# Run-saving factor of a two-level factorial over one-factor-at-a-time trials

## Statement

Let each of $k$ factors take two settings, coded $x_j=\pm1$, and let run $i$ give the response

$$y_i=\mu+\tfrac12\sum_{j=1}^{k}\theta_j x_{ij}+\varepsilon_i .\tag{1}$$

The effect $\theta_j$ is the change in response when factor $j$ goes from low to high. The premises are that the factors do not interact, that the errors $\varepsilon_i$ are uncorrelated with zero mean and common variance $\sigma^2$, and that both plans below use the same two settings of each factor.

**Factorial plan.** If $N$ runs are balanced, $\sum_i x_{ij}=0$, and orthogonal, $\sum_i x_{ij}x_{il}=N\delta_{jl}$, the least-squares effects are uncorrelated and

$$\operatorname{Var}\hat\theta_j=\frac{4\sigma^2}{N}.\tag{2}$$

**One-factor-at-a-time (OFAT) plan.** Take $r$ runs at a baseline with all factors low, and $r$ runs at each of the $k$ settings with a single factor raised. To reach the variance (2), this plan needs $N'$ runs, where

$$\frac{N'}{N}=\frac{k+1}{2}.\tag{3}$$

## Inverse problem

The resistivity of a sputtered TiN film is studied against three factors:

- power $x_1$, at 4000 W and 8000 W;
- substrate bias magnitude $x_2$, at 40 V and 100 V;
- substrate temperature $x_3$, at 500 K and 650 K.

The readings below are made for the exercise and rounded to a step $q$ of 1 μΩ cm. They describe a model film, assumed to obey (1) with independent Gaussian errors.

| Run | $x_1$ | $x_2$ | $x_3$ | Resistivity (μΩ cm) |
|---|---|---|---|---|
| 1 | − | − | − | 153 |
| 2 | + | − | − | 128 |
| 3 | − | + | − | 119 |
| 4 | + | + | − | 99 |
| 5 | − | − | + | 145 |
| 6 | + | − | + | 124 |
| 7 | − | + | + | 117 |
| 8 | + | + | + | 96 |

Infer $\mu$, the three effects and $\sigma$. Find the uncertainties of the effects and the size of an equally precise OFAT plan.

## Proof and propagation of errors

**Factorial estimates.** Let $X$ be the $N\times(k+1)$ matrix made of a column of ones and the columns $x_{ij}$. Balance and orthogonality give $X^{\mathsf T}X=NI$, so the normal equations separate:

$$\hat\mu=\frac1N\sum_i y_i,\qquad \hat\theta_j=\frac2N\sum_i x_{ij}y_i .\tag{4}$$

On inserting (1), the mean and the other effects cancel from $\hat\theta_j$, leaving

$$\hat\theta_j-\theta_j=\frac2N\sum_i x_{ij}\varepsilon_i .\tag{5}$$

The estimates are therefore unbiased, and

$$\operatorname{Cov}(\hat\theta_j,\hat\theta_l)=\frac{4\sigma^2}{N^2}\sum_i x_{ij}x_{il}=\frac{4\sigma^2}{N}\delta_{jl},$$

which proves (2). Likewise $\operatorname{Var}\hat\mu=\sigma^2/N$.

By (5), an error $d$ in one reading shifts each effect by $\pm2d/N$, and an offset common to all readings cancels. Rounding errors of at most $q/2$ per reading shift an effect by at most $q$.

**Noise estimate.** The matrix $H=XX^{\mathsf T}/N$ is an orthogonal projector of rank $k+1$. The residuals are $e=(I-H)y=(I-H)\varepsilon$, so their sum of squares has expectation $\sigma^2\operatorname{tr}(I-H)=\nu\sigma^2$, with $\nu=N-k-1$. For $\nu>0$,

$$s^2=\frac1\nu\sum_i e_i^2\tag{6}$$

is an unbiased estimate of $\sigma^2$. For independent Gaussian errors, $(\hat\theta_j-\theta_j)/(2s/\sqrt N)$ follows Student's distribution with $\nu$ degrees of freedom.

**OFAT estimates.** Each effect is a difference of two means of $r$ readings, $\tilde\theta_j=\bar y_j-\bar y_0$, where the index 0 marks the baseline. With $N'=(k+1)r$,

$$\operatorname{Var}\tilde\theta_j=\frac{2\sigma^2}{r}=\frac{2(k+1)\sigma^2}{N'}.\tag{7}$$

Equating (7) and (2) gives $r=N/2$ and proves (3). The shared baseline gives any two estimates the covariance $\sigma^2/r$, hence the correlation $1/2$.

**Unequal replication.** With $r_0$ baseline runs, $N'=r_0+kr$, and the Cauchy–Schwarz inequality gives

$$\operatorname{Var}\tilde\theta_j=\sigma^2\left(\frac1{r_0}+\frac1r\right)\ge\frac{(1+\sqrt k)^2\sigma^2}{N'},$$

with equality at $r_0=r\sqrt k$. Matching (2) then requires $N'/N\ge(1+\sqrt k)^2/4$, which exceeds 1 for $k>1$.

The number of factors $k$ alone sets the two ratios $N'/N$ plotted here, for equal replication and for the best allocation $r_0=r\sqrt k$, with $k$ and the run counts treated as continuous. Both start from 1 at $k=1$ and rise steadily, passing through 2 and 1.87, respectively, at the film's three factors. Extra baseline runs help more as $k$ grows, but even the best OFAT plan falls ever further behind the factorial.

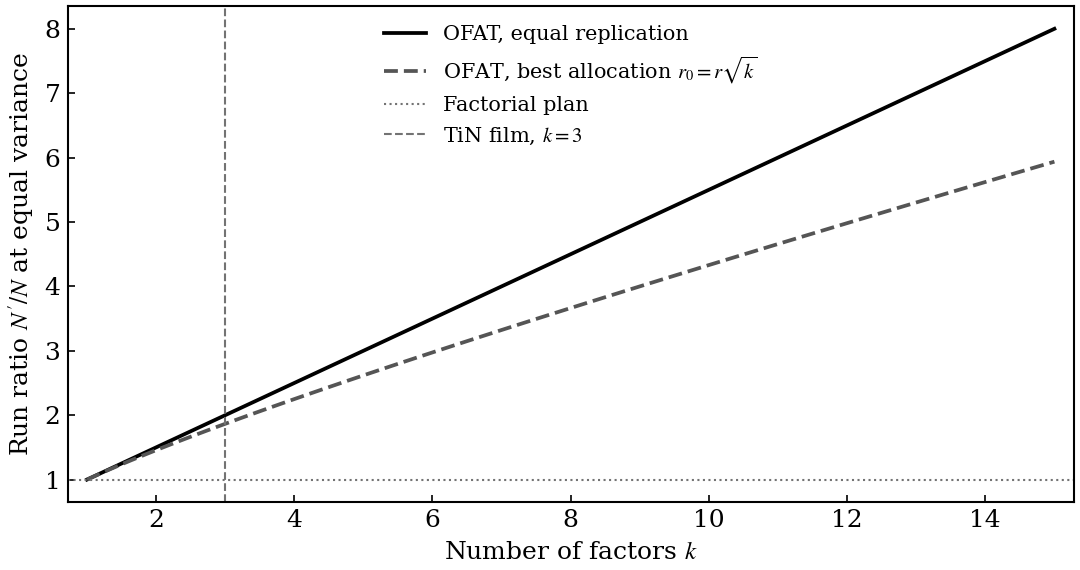

## Solution

Here $N=8$, $k=3$ and $\nu=4$. Equation (4) gives a mean of 122.62 μΩ cm and the effects tabulated below. The residual sum of squares is 13.5 (μΩ cm)², so by (6) $s$ is 1.84 μΩ cm. The standard error is 0.65 μΩ cm for the mean and 1.30 μΩ cm for each effect.

Dividing an effect and its standard error by the span between the two settings, taken as free of error, gives the mean slope over that span and its standard error.

| Factor | Effect (μΩ cm) | Slope ± standard error |
|---|---|---|
| Power | -21.75 | −0.00544 ± 3.2 × 10⁻⁴ μΩ cm/W |
| Bias | -29.75 | −0.496 ± 0.022 μΩ cm/V |
| Temperature | -4.25 | −0.0283 ± 0.0087 μΩ cm/K |

For $\nu=4$, Student's distribution assigns to the interval $(-t,t)$ the probability $t(t^2+6)/(t^2+4)^{3/2}$. A confidence level of 0.95 thus requires $t$ = 2.78, and the interval for each effect has the half-width $2ts/\sqrt N$ = 3.61 μΩ cm. All three intervals lie below zero: at this level, taken for each effect separately, raising any of the factors lowers the model film's resistivity.

By (3), an equally replicated OFAT plan needs 16 runs for the same variance, twice the factorial's number. Reallocating runs to the baseline cannot bring the ratio below 1.87.

An OFAT plan held to eight runs has $r=2$ and also four residual degrees of freedom. With the same $s$, (7) gives a standard error of 1.84 μΩ cm and a half-width of 5.10 μΩ cm. An interval of that width around the temperature effect found above would include zero.